Memory capacity bound of a physical reservoir, worked through for a delay loop

1. What I assume and what I count

A scalar input u_t arrives at integer steps t. Its values are independent and identically distributed, with mean 0 and finite variance σ² > 0. A reservoir offers N numbers x_t = (x₁, …, x_N), which I write as a column vector. For the bound itself I need two properties of x_t: its components have finite second moments, and its joint statistics with the input history u_t, u_{t−1}, … do not depend on t. The components may be nonlinear functions of the inputs, and they may contain noise.

The readout is linear with a constant offset:

y = w₀ + w₁x₁ + … + w_N x_N.

Angle brackets ⟨ ⟩ denote ensemble averages. A target z is a function of the input history, scaled so that ⟨z⟩ = 0 and ⟨z²⟩ = 1. I define its capacity as the largest squared correlation that any readout reaches:

C[z] = max over w of ⟨(y − ⟨y⟩) z⟩² / ⟨(y − ⟨y⟩)²⟩.

Readouts with zero variance are left out of the maximum. If every readout has zero variance, I set C[z] = 0.

The linear memory at delay k is the capacity for the target z_k = u_{t−k}/σ, written MC_k. Delays start at k = 0, the present input. The linear memory capacity is MC = MC₀ + MC₁ + MC₂ + …

The claim is MC ≤ N. I also want to know when equality holds, and how nonlinear targets enter the count.

2. The best readout, in orthonormal coordinates

Let ξ = x − ⟨x⟩ and let K = ⟨ξξᵀ⟩ be the covariance matrix. K is symmetric and has no negative eigenvalue, because wᵀKw = ⟨(w·ξ)²⟩ ≥ 0. So it has orthonormal eigenvectors v_j with eigenvalues λ_j ≥ 0. Let r be the number of positive eigenvalues, which is the rank of K, and order them first.

For j > r the combination v_j·ξ has variance λ_j = 0, so it vanishes with probability 1 and contributes nothing to a readout. For j ≤ r I define

q_j = v_j·ξ / √λ_j.

These satisfy ⟨q_i q_j⟩ = v_iᵀK v_j / √(λ_iλ_j) = δ_ij. Every readout fluctuation therefore has the form y − ⟨y⟩ = Σ_j g_j q_j with j = 1, …, r, and every choice of the g_j can be realised by some w.

With b_j = ⟨q_j z⟩ the squared correlation becomes

(Σ_j g_j b_j)² / Σ_j g_j².

By the Cauchy–Schwarz inequality this is at most Σ_j b_j². If b is not zero, the choice g = b reaches that value. If b is zero, both sides vanish. Hence

C[z] = Σ_{j=1..r} ⟨q_j z⟩².   (A)

When K is invertible I can return to the original coordinates. With c = ⟨ξ z⟩ I have ⟨q_j z⟩ = v_j·c/√λ_j, so

C[z] = cᵀK⁻¹c.   (B)

3. The bound

Take a finite set of targets z_α that are orthonormal, ⟨z_α z_β⟩ = δ_αβ. For one fixed q_j, a square has a non-negative mean:

0 ≤ ⟨(q_j − Σ_α ⟨q_j z_α⟩ z_α)²⟩ = 1 − Σ_α ⟨q_j z_α⟩².

In the expansion the cross term gives −2 Σ_α ⟨q_j z_α⟩² and the squared sum gives +Σ_α ⟨q_j z_α⟩², which leaves the right-hand side. This is Bessel's inequality. I sum it over j = 1, …, r and use (A):

Σ_α C[z_α] = Σ_j Σ_α ⟨q_j z_α⟩² ≤ r ≤ N.   (C)

The terms are non-negative and every finite partial sum is at most r. The same bound therefore holds for a countably infinite set.

For the delay targets, independence and zero mean give ⟨u_{t−k}u_{t−l}⟩ = σ²δ_kl. The z_k are thus orthonormal, and (C) yields

MC = Σ_k MC_k ≤ r ≤ N.

The sharper number is r: it counts the linearly independent fluctuations among the state variables.

4. Linear and nonlinear targets draw on one budget

Inequality (C) did not ask the targets to be linear in the input. I now take u uniformly distributed on [−1, 1], so σ² = 1/3, and use the normalised Legendre polynomials p_d(u). The first ones are

p₀ = 1,
p₁ = √3 u,
p₂ = √5 (3u² − 1)/2,

with ⟨p_d p_e⟩ = δ_de. From them I build products over delays,

z = p_{d₀}(u_t) · p_{d₁}(u_{t−1}) · p_{d₂}(u_{t−2}) · …,

in which finitely many degrees are non-zero and at least one is. The average of two such products factorises, since the inputs are independent, into one factor δ per delay. Two different products differ in at least one degree, so their average is 0. The average of a product with itself is 1. The mean of each product is 0, because it is the average of that product with p₀p₀p₀… = 1.

So the whole family is orthonormal. Its members with a single degree 1 and all other degrees 0 are the linear delay targets. All remaining members are nonlinear: powers of one input, and products of inputs at different delays. Splitting the sum in (C) gives

C_lin + C_nonlin ≤ r ≤ N, with C_lin = MC.

There is one bound for the sum. A reservoir that reaches C_lin = N has C_nonlin = 0.

Equality in (C) can be read off from the mean square above. The total equals r when every q_j lies in the closed linear span of the targets, since the residual then goes to zero as more targets are included.

5. A noiseless linear system

Let x_t = A x_{t−1} + b u_t, with all eigenvalues of A of modulus below 1. For a system driven since the distant past, the solution is the mean-square convergent series

x_t = Σ_{k≥0} A^k b u_{t−k}.

Its covariance follows from ⟨u_{t−k}u_{t−l}⟩ = σ²δ_kl:

K = σ² Σ_k (A^k b)(A^k b)ᵀ.

Controllability means that b, Ab, …, A^(N−1)b are linearly independent. Suppose wᵀKw = 0. Then σ² Σ_k (w·A^k b)² = 0, so w is orthogonal to every A^k b. The first N of these vectors span the whole space, which leaves w = 0. K is therefore invertible and r = N.

The covariance with the delay target is c_k = ⟨x_t u_{t−k}⟩/σ = σ A^k b, and (B) gives

MC_k = σ² (A^k b)ᵀ K⁻¹ (A^k b).

The sum follows from cᵀK⁻¹c = tr(K⁻¹ccᵀ):

MC = tr(K⁻¹ Σ_k c_k c_kᵀ) = tr(K⁻¹K) = N.

A controllable noiseless linear system reaches the bound. Without controllability the q_j still lie in the closed span of the delay targets, so by section 4 the sum equals the rank r, which is then smaller than N.

6. One leaky node

Consider τ dx/dt = −x + u, with u held at u_t for a time Δt and x sampled at the end of each hold. Integrating over one hold gives

x_t = a x_{t−1} + (1 − a) u_t, a = exp(−Δt/τ).

Here N = 1, A = a and b = 1 − a. The variance is

K = σ²(1 − a)² Σ_k a^(2k) = σ²(1 − a)²/(1 − a²),

and c_k = σ(1 − a)a^k. Therefore

MC_k = c_k²/K = (1 − a²) a^(2k), Σ_k MC_k = 1.

A slower leak spreads the memory over more delays without changing its sum.

7. Noise at the readout

Let the readout see x + n instead of x. The noise n has mean 0, is independent of the input, has variance ν > 0 in each component and is uncorrelated between components. It does not return into the reservoir. I take x itself to be noiseless.

The covariance of what is read is K + νI, which is invertible. The covariance with a target remains c = ⟨ξz⟩, because ⟨nz⟩ = 0. Formula (B) becomes

C[z] = cᵀ(K + νI)⁻¹c.

If the components of ξ lie in the closed span of an orthonormal family, Parseval's identity gives Σ_α c_α c_αᵀ = K. The total over that family is

C_tot = tr[(K + νI)⁻¹K] = Σ_j λ_j/(λ_j + ν) < N.   (D)

Each independent direction counts with its signal share λ_j/(λ_j + ν) instead of with 1.

8. The delay loop with one nonlinear node

Time is divided into slots of duration θ. One input value u_n is held for N slots, and slot i of that period carries the drive m_i u_n, where m₁, …, m_N is a fixed mask. The outputs of the node in these N slots are the virtual nodes x_i(n). The node responds within a slot, and the loop returns its output D slots later with gain η, 0 < η < 1. My model for the output in slot s = nN + i is

y_s = η y_{s−D} + g(m_i u_n), g(v) = v + βv².

The nonlinearity acts on the drive, and the returned signal is added linearly. The input is uniform on [−1, 1] as in section 4.

First case: D = N, a loop delay equal to the input period. Then x_i(n) = η x_i(n−1) + g(m_i u_n), and the fluctuations are

ξ_i = m_i U + β m_i² Q,
U = Σ_k η^k u_{n−k},
Q = Σ_k η^k (u_{n−k}² − 1/3).

All N virtual nodes are combinations of the two variables U and Q. Hence r ≤ 2, and by (C) the total capacity is at most 2, whatever N is. The rank is 2 when β ≠ 0 and the mask has two different non-zero values m₁ and m₂, since the determinant of the rows (m₁, βm₁²) and (m₂, βm₂²) is βm₁m₂(m₂ − m₁).

Second case: D = N + 1, a loop longer by one slot. I choose the mask m₁ = 1 and m_i = 0 otherwise. Since g(0) = 0, counting slots back by N + 1 gives

x_i(n) = η x_{i−1}(n−1) for i ≥ 2,
x₁(n) = η x_N(n−2) + g(u_n).

Repeated use of the first line gives x_i(n) = η^(i−1) x₁(n−i+1). In the second line this makes x₁(n) = η^N x₁(n−N−1) + g(u_n), and the solution is

x_i(n) = η^(i−1) Σ_{j≥0} η^(Nj) g(u_{n−k}), k = (i − 1) + j(N + 1).

The delays k that belong to node i have remainder i − 1 on division by N + 1. Different nodes thus depend on disjoint sets of inputs and are uncorrelated. K is diagonal, with

λ_i = η^(2(i−1)) G/(1 − η^(2N)), where G is the variance of g(u).

To find G, I expand the fluctuation of g in the orthonormal polynomials:

g(u) − ⟨g⟩ = u + β(u² − 1/3) = p₁/√3 + 2β p₂/(3√5).

Its variance is G = 1/3 + 4β²/45. The linear part makes up the fraction

L = (1/3)/G = 1/(1 + 4β²/15),

and the quadratic part makes up 1 − L.

Now I add readout noise of variance ν. For the linear target at a delay k that belongs to node i, the covariance with x_i is η^(i−1+Nj)/√3, and with the other nodes it is 0. Its capacity is η^(2(i−1)+2Nj)/[3(λ_i + ν)]. Summing over j and then over i gives

C_lin = L S, S = Σ_{i=1..N} λ_i/(λ_i + ν).

The same steps with p₂ in place of p₁ give C_quad = (1 − L) S. The sum is S, in agreement with (D), so all other targets of the family have capacity 0. Without noise S = N, and the loop fills the bound with a linear and a quadratic share.

With ρ = ν/λ₁ the noise sum reads

S = Σ_{i=1..N} 1/(1 + ρ η^(−2(i−1))),

and for delays 0 ≤ k ≤ N − 1, where j = 0, the linear memory is

MC_k = L (1 − η^(2N))/(1 + ρ η^(−2k)).

The delay k = N has remainder N, which belongs to no node, so MC_N = 0.

9. Numerical illustration: 400 virtual nodes

I take the second case with N = 400. The model parameters are assumed: slot duration θ = 10 ns, loop gain η = 0.99, node curvature β = 1, and noise ratio ρ = 0.001, which refers the readout noise variance to the signal variance of the first virtual node. The results are those of this model loop.

Timing. The input period is Nθ = 4000 ns and the loop delay is (N + 1)θ = 4010 ns.

Without readout noise. The linear fraction is L = 0.789. The budget of 400 divides into
C_lin = 315.8,
C_quad = 84.2.

With readout noise. The sum over the signal shares gives
S = 330.2,
C_lin = 260.7,
C_quad = 69.5.

The noise thus removes 69.8 from the budget. The linear memory falls from MC₀ = 0.788 at the present input to 0.195 at delay k = N − 1.

The signal share of a virtual node is 1/2 where η^(2k) = ρ, that is, at

k = ln ρ/(2 ln η) = 343.7

input periods, or 0.00137 s. Nodes with smaller k have a larger share, and nodes with larger k a smaller one.

Readout noise takes the linear memory mainly from the long delays, and a larger ρ moves the fall to shorter ones. The curves give MC_k for 0 ≤ k ≤ N − 1, without noise and for two noise ratios, with N = 400, η = 0.99 and β = 1 held fixed. The vertical line marks the delay at which the signal share is 1/2 for ρ = 0.001.

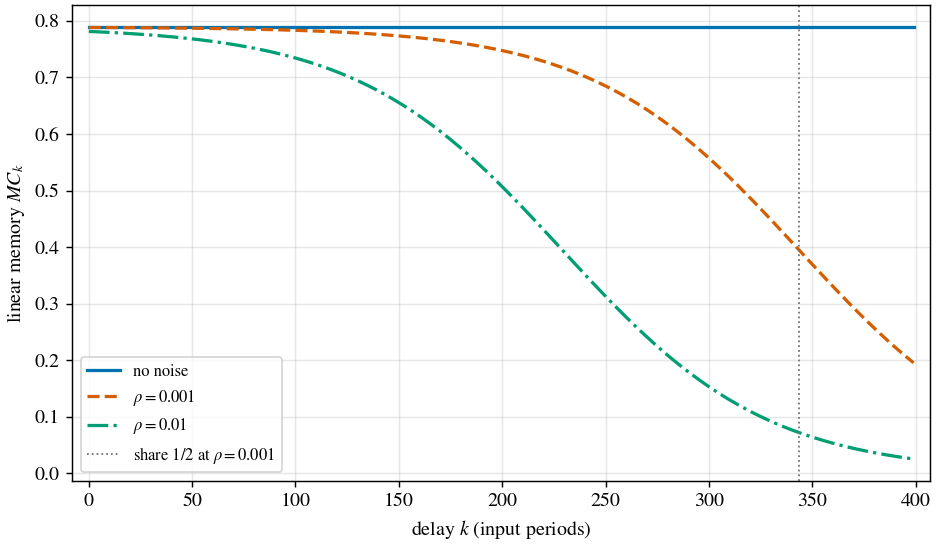

If I shorten the same loop by one slot, so that its delay equals the input period, section 8 limits the total capacity to 2 for any mask, although the readout still receives 400 values. The extra slot makes the virtual nodes linearly independent, and their rank sets the bound.